\section*{How long does a ventilated enclosure take to raise an ammonia alarm when the sensor itself is slow?}

An ammonia line runs through a pump enclosure of volume $V$. A fan draws air out of the enclosure at a constant volume flow $Q$, and a gas sensor inside is wired to an interlock. I want to know what happens if a fitting starts to leak at a constant rate $G$.

The enclosure needs time to fill with ammonia, and the sensor needs time to follow. What does the sensor read as a function of time, when does the reading reach the alarm level $c_a$, and which leaks never trip the alarm?

My case is $V=$ 0.8 m$^3$, $Q=$ 0.02 m$^3$/s, an alarm level of 25 ppm by volume and a leak of 1.5 cm$^3$/s. For the sensor I assume a first-order response with a time constant of 15 s. I would also like to know the smallest leak that is reported within 60 s.

\section*{Answer}

The problem is two first-order lags in series: the enclosure with time constant $t_1=V/Q$, then the sensor with time constant $t_2$. For $t_1\neq t_2$ the reading is
\begin{equation}
c(t)=\frac{G}{Q}\left[1-\frac{t_1e^{-t/t_1}-t_2e^{-t/t_2}}{t_1-t_2}\right],
\label{main}
\end{equation}
and the alarm is reached in a finite time if and only if $G>c_aQ$. The derivation follows, then the alarm time, then your numbers.

\subsection*{Premises}

\begin{enumerate}
\item Pure ammonia enters at the constant volume rate $G>0$ from $t=0$ on. Before that the enclosure holds no ammonia, and the make-up air contains none.
\item Temperature $T$ and pressure $p$ are constant and the same everywhere, and the gas is an ideal mixture. All volume flows are stated at this $T$ and $p$.
\item $Q$ is the total exhaust flow, ammonia included, and the fan holds it constant. The make-up air flow is then $Q-G$, which requires $G\le Q$.
\item The gas is well mixed, so the exhaust and the gas at the sensor have the same ammonia volume fraction $y(t)$ as the rest of the enclosure.
\item Ammonia leaves through the exhaust alone. It does not react, condense or stick to surfaces.
\item The sensor reading $c(t)$ starts at zero and obeys $t_2\,\dot c=y-c$. There is no further delay between gas and reading.
\item The alarm trips at the first time $t_a$ at which $c(t_a)=c_a$, with $0<c_a<1$.
\end{enumerate}

\subsection*{Step 1: the gas in the enclosure}

By the ideal gas law the enclosure holds the amount $pVy/(R_gT)$ of ammonia, where $R_g$ is the gas constant. The leak brings in $pG/(R_gT)$ per unit time, and the exhaust removes $pQy/(R_gT)$. The common factor $p/(R_gT)$ is constant and cancels from the balance:
\begin{equation}
V\frac{dy}{dt}=G-Qy,\qquad y(0)=0.
\label{balance}
\end{equation}

Divide by $V$, use $t_1=V/Q$ and multiply by $e^{t/t_1}$. The two terms containing $y$ combine into one derivative:
\begin{equation}
\frac{d}{dt}\left(y\,e^{t/t_1}\right)=\frac{G}{V}\,e^{t/t_1}.
\end{equation}
Integration from $0$ to $t$, with $y(0)=0$ and $Gt_1/V=G/Q$, gives
\begin{equation}
y(t)=\frac{G}{Q}\left(1-e^{-t/t_1}\right).
\label{gas}
\end{equation}

Because $Q$ is the total exhaust flow, this step needs no assumption that $G$ is small compared with $Q$. If instead the make-up air flow is held at a constant value $S$, the exhaust carries $S+G$. Every formula here then holds with $Q=S+G$.

\subsection*{Step 2: the sensor}

The same integrating factor method turns the sensor equation into
\begin{equation}
\frac{d}{dt}\left(c\,e^{t/t_2}\right)=\frac{1}{t_2}\,e^{t/t_2}\,y(t).
\end{equation}
With $c(0)=0$ this integrates to
\begin{equation}
c(t)=\frac{1}{t_2}\int_0^t e^{-(t-s)/t_2}\,y(s)\,ds .
\label{conv}
\end{equation}
Insert \eqref{gas}. The constant part of $y$ contributes
\begin{equation}
\frac{1}{t_2}\int_0^t e^{-(t-s)/t_2}\,ds=1-e^{-t/t_2}.
\end{equation}
For the exponential part, take $t_1\ne t_2$ and note that $1/t_2-1/t_1=(t_1-t_2)/(t_1t_2)$. Then
\begin{equation}
\frac{e^{-t/t_2}}{t_2}\int_0^t e^{s(1/t_2-1/t_1)}\,ds
=\frac{t_1}{t_1-t_2}\left(e^{-t/t_1}-e^{-t/t_2}\right).
\end{equation}
Subtract the second result from the first and write $c=(G/Q)\,f$:
\begin{equation}
f(t)=1-e^{-t/t_2}-\frac{t_1\left(e^{-t/t_1}-e^{-t/t_2}\right)}{t_1-t_2}.
\end{equation}
Over the common denominator, the coefficient of $e^{-t/t_2}$ is $-(t_1-t_2)+t_1=t_2$. Hence
\begin{equation}
f(t)=1-\frac{t_1e^{-t/t_1}-t_2e^{-t/t_2}}{t_1-t_2},
\label{f}
\end{equation}
which is \eqref{main}. Exchanging $t_1$ and $t_2$ leaves $f$ unchanged.

If $t_1=t_2=\tau$, the exponent in the second integral vanishes and that integral contributes $(t/\tau)e^{-t/\tau}$. In this case
\begin{equation}
f(t)=1-\left(1+\frac{t}{\tau}\right)e^{-t/\tau}.
\label{equal}
\end{equation}

\subsection*{Step 3: which leaks trip the alarm}

Differentiating \eqref{f} gives
\begin{equation}
f'(t)=\frac{e^{-t/t_1}-e^{-t/t_2}}{t_1-t_2}.
\label{slope}
\end{equation}
For $t>0$ the numerator and the denominator have the same sign, because the longer time constant belongs to the larger exponential. For equal time constants \eqref{equal} gives $f'(t)=te^{-t/\tau}/\tau^2$, which is also positive. So $f$ rises strictly from $f(0)=0$ towards its limit $1$ and takes each value between them once.

The alarm condition $c(t_a)=c_a$ reads
\begin{equation}
f(t_a)=\theta,\qquad \theta=\frac{c_aQ}{G}.
\label{alarm}
\end{equation}
It has one solution if $\theta<1$ and none if $\theta\ge1$. The alarm therefore trips if and only if
\begin{equation}
G>c_aQ .
\label{threshold}
\end{equation}
The sensor time constant does not enter this condition. It affects when the alarm comes, not whether it comes. With a fixed make-up flow $S$ the condition is $G>c_a(S+G)$, or $G>c_aS/(1-c_a)$.

\subsection*{Step 4: the alarm time}

Let $\theta<1$ and $t_1\neq t_2$. Call the longer time constant $\tau_+$ and the shorter one $\tau_-$. By the symmetry of $f$, equation \eqref{alarm} becomes
\begin{equation}
\frac{\tau_+e^{-t_a/\tau_+}-\tau_-e^{-t_a/\tau_-}}{\tau_+-\tau_-}=1-\theta .
\label{ta}
\end{equation}

\textbf{An upper bound.} Leaving out the subtracted exponential makes the left side larger. Solving the resulting inequality for $t_a$ gives
\begin{equation}
t_a<T_0=\tau_+\ln\frac{\tau_+}{(\tau_+-\tau_-)(1-\theta)} .
\label{upper}
\end{equation}

\textbf{A lower bound.} The difference of exponentials in \eqref{slope} is an integral whose integrand is less than $1$ for $t>0$:
\begin{equation}
e^{-t/\tau_+}-e^{-t/\tau_-}=\int_{t/\tau_+}^{t/\tau_-}e^{-z}\,dz
<\frac{t(\tau_+-\tau_-)}{\tau_+\tau_-}.
\end{equation}
Hence $f'(t)<t/(t_1t_2)$, and integration gives $f(t)<t^2/(2t_1t_2)$. At $t=t_a$ this means
\begin{equation}
t_a>\sqrt{2t_1t_2\theta}=\sqrt{\frac{2Vt_2c_a}{G}} .
\label{lower}
\end{equation}
The exhaust flow has cancelled from this bound. Since $f(0)=f'(0)=0$ and $f''(0)=1/(t_1t_2)$, the ratio of $t_a$ to the bound tends to $1$ as $\theta\to0$. In that limit, a leak four times as large halves the alarm time.

\textbf{The value itself.} Define $\kappa=1/\tau_--1/\tau_+>0$, so that $e^{-t/\tau_-}=e^{-t/\tau_+}e^{-\kappa t}$. Taking $e^{-t_a/\tau_+}$ out of the numerator of \eqref{ta} and solving for the exponent gives $t_a=g(t_a)$, with
\begin{equation}
g(T)=\tau_+\ln\frac{\tau_+-\tau_-e^{-\kappa T}}{(\tau_+-\tau_-)(1-\theta)} .
\label{iter}
\end{equation}
Start from $T_0$ and compute $T_{n+1}=g(T_n)$. This converges to $t_a$ for the following reasons:
\begin{itemize}
\item If $T>t_a$, then $f(T)>\theta$, and the rearrangement that led to \eqref{iter} turns this into $g(T)<T$.
\item The function $g$ increases with $T$, so $T>t_a$ also gives $g(T)>g(t_a)=t_a$.
\item The sequence thus decreases and stays above $t_a$, so it has a limit. As $g$ is continuous, the limit solves $T=g(T)$, and $t_a$ is the one solution.
\end{itemize}
For $t_1=t_2=\tau$, solve $(1+z)e^{-z}=1-\theta$ for $z>0$ and set $t_a=\tau z$.

\subsection*{Step 5: what this means for the interlock}

\textbf{Smallest leak reported in time.} If the alarm must come no later than a required time $t_r>0$, no root has to be found. Since $c$ increases with time, the requirement is $c(t_r)\ge c_a$, or
\begin{equation}
G\ge G_r=\frac{c_aQ}{f(t_r)} .
\label{design}
\end{equation}
Because $f(t_r)<1$, this leak is larger than the threshold $c_aQ$. A leak between the two values does trip the alarm, but after $t_r$.

\textbf{Gas level at the alarm.} The sensor equation at $t=t_a$ gives, for $t_1\ne t_2$,
\begin{equation}
y(t_a)=c_a+t_2\dot c(t_a)
=c_a+\frac{G}{Q}\,\frac{t_2\left(e^{-t_a/t_1}-e^{-t_a/t_2}\right)}{t_1-t_2}.
\label{over}
\end{equation}
The added term is positive, so the enclosure holds a higher ammonia fraction than the display shows at that moment.

\textbf{More exhaust delays the alarm.} Equation \eqref{gas} can be written as
\begin{equation}
y(t)=\frac{G}{V}\int_0^t e^{-sQ/V}\,ds .
\end{equation}
At fixed $G$, $V$ and $t>0$ this decreases as $Q$ grows. By \eqref{conv} the reading is an integral of $y$ with a positive weight, so it decreases too. At the old alarm time the new reading is still below $c_a$. The alarm comes later, or not at all once $Q\ge G/c_a$. A higher exhaust flow lowers the ammonia fraction and at the same time hides larger leaks from this sensor.

\subsection*{Your pump enclosure}

The enclosure time constant is $t_1=V/Q=$ 40 s, and the assumed sensor time constant is $t_2=$ 15 s. Here $\tau_+=t_1$ and $\tau_-=t_2$.

\textbf{Does the alarm trip?} The threshold leak is $c_aQ=$ 0.500 cm$^3$/s, and your leak of 1.5 cm$^3$/s exceeds it. The reading tends to $G/Q=$ 75 ppm, so that $\theta=$ 0.333.

\textbf{When?} The bounds \eqref{lower} and \eqref{upper} place $t_a$ between 20 s and 35.0 s. Iterating \eqref{iter} from the upper bound gives

\begin{center}
\begin{tabular}{cc}
$n$ & $T_n$ in s\\ \hline
0 & 35.02\\
1 & 31.37\\
2 & 30.74\\
3 & 30.62\\
4 & 30.59
\end{tabular}
\end{center}

A direct numerical solution of \eqref{alarm} gives
\begin{equation}
t_a=30.6\ \mathrm{s}.
\end{equation}
A sensor without lag would trip when $y=c_a$, at $t_1\ln[1/(1-\theta)]=$ 16.2 s. The sensor lag adds the remaining 14.4 s.

\textbf{What has happened by then?} When the display reaches 25 ppm, equation \eqref{over} gives an actual ammonia level of 40.1 ppm in the enclosure. The leak has released $Gt_a=$ 45.9 cm$^3$ of ammonia.

\textbf{Which leak is reported within 60 s?} Equation \eqref{f} gives $f(t_r)=$ 0.654, and \eqref{design} gives $G_r=$ 0.765 cm$^3$/s. In this model, leaks from 0.500 cm$^3$/s downwards never trip the alarm, leaks between that value and $G_r$ trip it too late, and leaks of $G_r$ or more trip it within the required time. These times and the value of $G_r$ rest on the assumed sensor time constant; the threshold $c_aQ$ does not.

The leak rate $G$ is plotted against the time $t_a$ at which it trips the alarm, for the assumed sensor with $t_2=$ 15 s and for one without lag, with $V=$ 0.8 m$^3$, $Q=$ 0.02 m$^3$/s and $c_a=$ 25 ppm held fixed. Both curves fall towards the same threshold $c_aQ$, and the curve for the sensor with lag crosses the line at $t_r=$ 60 s at the leak $G_r$. At your leak of 1.5 cm$^3$/s, the horizontal gap between the curves is the 14.4 s added by the sensor.

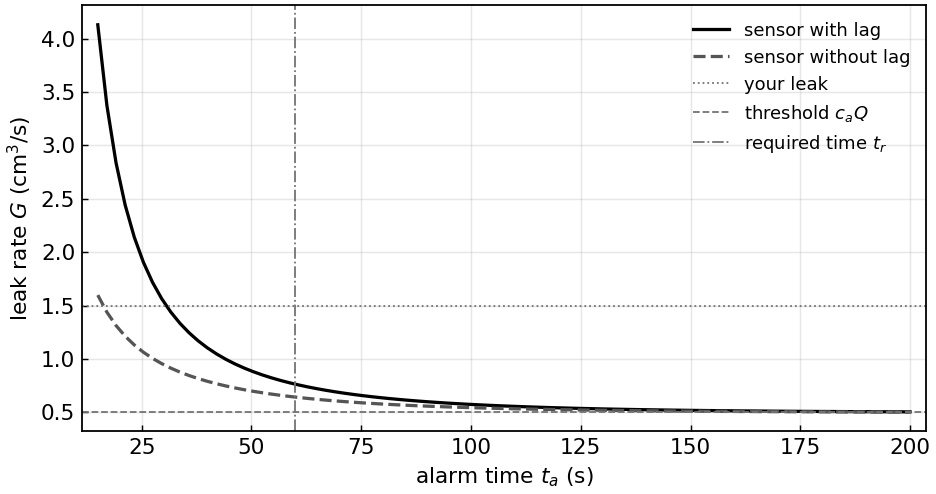

